QUESTION

Final grain density of a fully crystallised thin oxide film: where does the prefactor come from?

I am modelling a thin film of hydrogen-doped In₂O₃ that starts out amorphous and is annealed at 250 °C until it has crystallised completely. Nuclei appear at a constant rate J per unit of amorphous area and time, and every grain grows sideways at a constant speed v. I want the number N of grains per unit area at the end.

Dimensions give me N = C (J/v)^(2/3) with a pure number C, because J/v is an inverse volume. I can't get C. My two difficulties:

(a) J acts on a shrinking amorphous area, and that area depends on how the grains have already run into each other.

(b) The usual trick lets nuclei appear in the crystallised area as well. Don't those fictitious nuclei spoil the count?

And how thin must the film be for a two-dimensional treatment?

ANSWER

The result is

N = Γ(4/3) (3/π)^(1/3) (J/v)^(2/3), so C = 0.8794.

The fictitious nuclei help to find the amorphous area, and they are then left out of the count. Here is the full derivation.

Premises

1. The film is uniform and unbounded in its plane. At t = 0 it is entirely amorphous and contains no nuclei. The temperature is constant during the anneal, and so are J and v.

2. Nucleation is random and independent from place to place and from moment to moment. A small amorphous area dA produces a nucleus during dt with probability J dA dt. A nucleus starts with zero radius.

3. Each grain fills the film from bottom to top from its birth, so a map of the plane describes the film. (The section on thickness replaces this premise by a bound.)

4. The edge of the crystallised region advances into amorphous material at speed v along its normal. Where two grains meet, their common boundary stays put. Grains neither merge nor vanish afterwards.

A "grain" is everything that grew from one nucleus. N is the expected number of grains per unit area.

Step 1. Fictitious nuclei do not change the crystallised region

By premise 4, the region crystallised at time t grows during a further time w by all points within a distance vw of it. A disc of radius ρ thereby becomes a disc of radius ρ + vw. The crystallised region at time t is therefore the union of discs, one around each nucleus, where a nucleus born at time s has a disc of radius v(t − s). Overlaps count once.

Now scatter points over the whole plane and over all times t > 0 as a Poisson process of density J per area and time. Points that land on amorphous material are the real nuclei. Since what the process does after a given moment is independent of what it did before, these real nuclei obey premise 2. Points that land on crystallised material are fictitious.

Give the fictitious points growing discs too. Suppose such a point appears at position p and time s₂. It lies inside the disc of some real nucleus, born at position q and time s₁ < s₂, so

|p − q| ≤ v(s₂ − s₁).

At a later time t, any point y in the fictitious disc satisfies |y − p| ≤ v(t − s₂). The triangle inequality gives

|y − q| ≤ |y − p| + |p − q| ≤ v(t − s₂) + v(s₂ − s₁) = v(t − s₁).

So y already lies in the disc of the real nucleus. The fictitious discs add no area, and the union over all Poisson points equals the crystallised region.

Step 2. The amorphous fraction

Pick a fixed point of the plane. It is still amorphous at time t exactly when no Poisson point born at time s, with 0 ≤ s ≤ t, lies within the distance v(t − s) of it. The expected number of Poisson points that violate this is

Λ(t) = ∫₀ᵗ J π v² (t − s)² ds = π J v² t³ / 3.   (1)

The number of points of a Poisson process in a fixed region of space and time is Poisson distributed, so the probability of finding none is exp(−Λ). The film is uniform, so this probability is the same everywhere and equals the expected amorphous area fraction:

A(t) = exp(−π J v² t³ / 3).   (2)

This settles difficulty (a): all collisions between grains are contained in A(t).

Step 3. Count the real nuclei

A Poisson point that appears between t and t + dt is independent of everything that happened before t. It therefore lands on amorphous material with probability A(t). The expected number of real nuclei born per unit area in this interval is J A(t) dt.

Each of them becomes a grain of nonzero area, since it starts at a nonzero distance from the nearest crystal. By premise 4 none is lost later. Hence

N = ∫₀^∞ J exp(−π J v² t³ / 3) dt.   (3)

This settles difficulty (b). Counting the fictitious points as well would replace A(t) by 1 and give Jt, which grows without limit.

Step 4. Do the integral

Define the time

τ = (3 / (π J v²))^(1/3),

so that Λ = (t/τ)³. Substitute u = (t/τ)³, which means t = τ u^(1/3) and dt = (τ/3) u^(−2/3) du:

N = (Jτ/3) ∫₀^∞ u^(−2/3) e^(−u) du = Jτ · (1/3) Γ(1/3) = Jτ Γ(4/3).

The integral is the definition of Γ(1/3), and the last equality uses Γ(x + 1) = x Γ(x). Inserting τ,

N = Γ(4/3) J (3/π)^(1/3) J^(−1/3) v^(−2/3)
  = Γ(4/3) (3/π)^(1/3) (J/v)^(2/3).   (4)

Faster nucleation gives more grains. Faster growth gives fewer, because it removes amorphous area before new nuclei can appear there. If J and v change by the same factor, N stays the same and τ shrinks by that factor.

Grain size and timing

At the end the grains cover the whole plane, since A(t) → 0. The area per grain is 1/N, and a circle of this area has the diameter

d = 2/√(πN),

which scales as (v/J)^(1/3).

Half of the area has crystallised when Λ = ln 2, that is at

t½ = τ (ln 2)^(1/3).

Stopping the integral in (3) at t½ gives the share of the final grains that exist by then:

(1/Γ(4/3)) ∫₀^b exp(−x³) dx with b = (ln 2)^(1/3), which is 84.8 %.

The second half of the area thus adds the remaining 15.2 % of the grains.

The number of nuclei per unit area that have appeared by time t, divided by the final grain density N, is plotted against t/τ; in this form the curves hold for any constant J and v. The real nuclei level off at 1, while the count that includes the fictitious ones, Jt/N, keeps rising in a straight line. At t½, marked by the vertical line, the real count is already close to its final value.

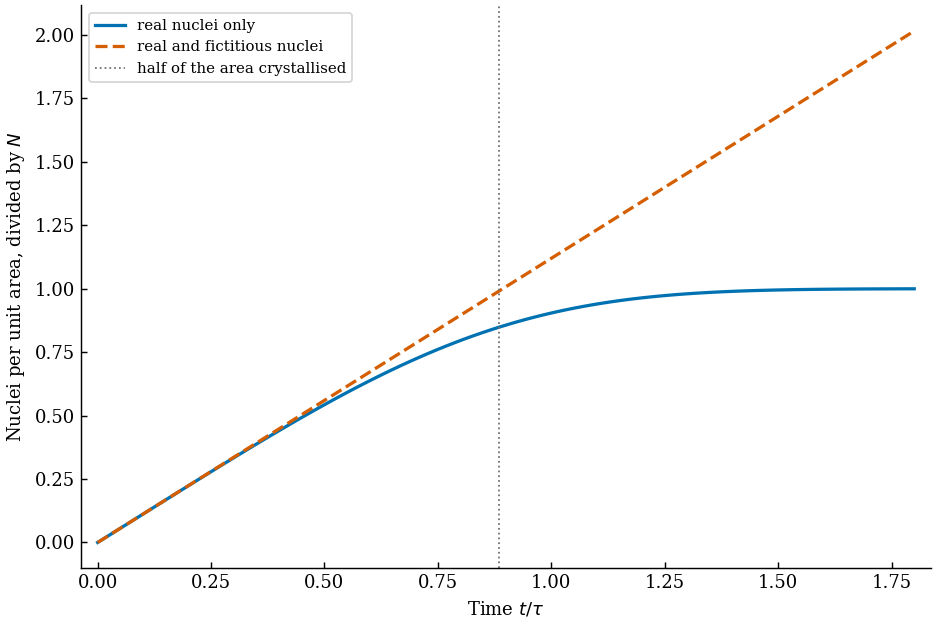

How thin is thin enough?

Drop premise 3. Let the film have thickness H, let nuclei appear uniformly through it at the rate J/H per amorphous volume and time, and let grains grow at speed v in all three directions. Step 1 holds with balls in place of discs, each cut off at the film surfaces.

Take a point in the film and look at nuclei of age a. They have reached the point if they lie within the distance va of it. At a depth that differs by ζ from that of the point, such nuclei fill a disc of area π(v²a² − ζ²) if va > ζ, and no area otherwise. Here ζ ≤ H. This gives two bounds on the volume V(a) that these nuclei can occupy.

Upper bound: V(a) ≤ π v² a² H.

Lower bound, for va ≥ H: every disc has at least the area π(v²a² − H²). Since

v²a² − H² − (va − H)² = 2H(va − H) ≥ 0,

it follows that V(a) ≥ π(va − H)² H.

Multiply by J/H and integrate over the ages from 0 to t. The expected number of nuclei that have reached the point is at most Λ(t) and, for t ≥ H/v, at least Λ(t − H/v), with Λ from (1). The probability that the point is amorphous is therefore at least A(t). It is at most A(t − H/v) for t ≥ H/v, and at most 1 before that. Integrating J times these bounds over all times gives, for the number N_H of grains per film area,

N ≤ N_H ≤ N + JH/v.

The relative excess over (4) is at most

JH/(vN) = (H/C) (J/v)^(1/3).

So "thin" means that H is small compared with C (v/J)^(1/3). For H → 0 at fixed J and v, N_H tends to (4).

Numerical illustration

Take a model film of hydrogen-doped In₂O₃, H = 10 nm thick, held at 250 °C. For this temperature I assume J = 0.05 µm⁻² s⁻¹ and v = 0.5 nm/s. The numbers below belong to this model and are no measured properties of the material.

Ratio of the rates: J/v = 100 µm⁻³
Final grain density: N = 0.8794 × (J/v)^(2/3) = 18.9 µm⁻²
Equal-area grain diameter: d = 259 nm
Time scale: τ = 424 s
Half of the area crystallised: t½ = 376 s
99 % of the area crystallised: τ [ln(1/A)]^(1/3) = 706 s

The thickness bound is JH/v = 1 µm⁻². If nuclei form throughout the thickness, the grain density therefore lies between 18.9 and 19.9 µm⁻², an excess of at most 5.3 % over the two-dimensional value.

A transistor channel of 200 nm × 1000 nm cut from the finished two-dimensional model film contains on average N × area = 3.8 nucleation sites.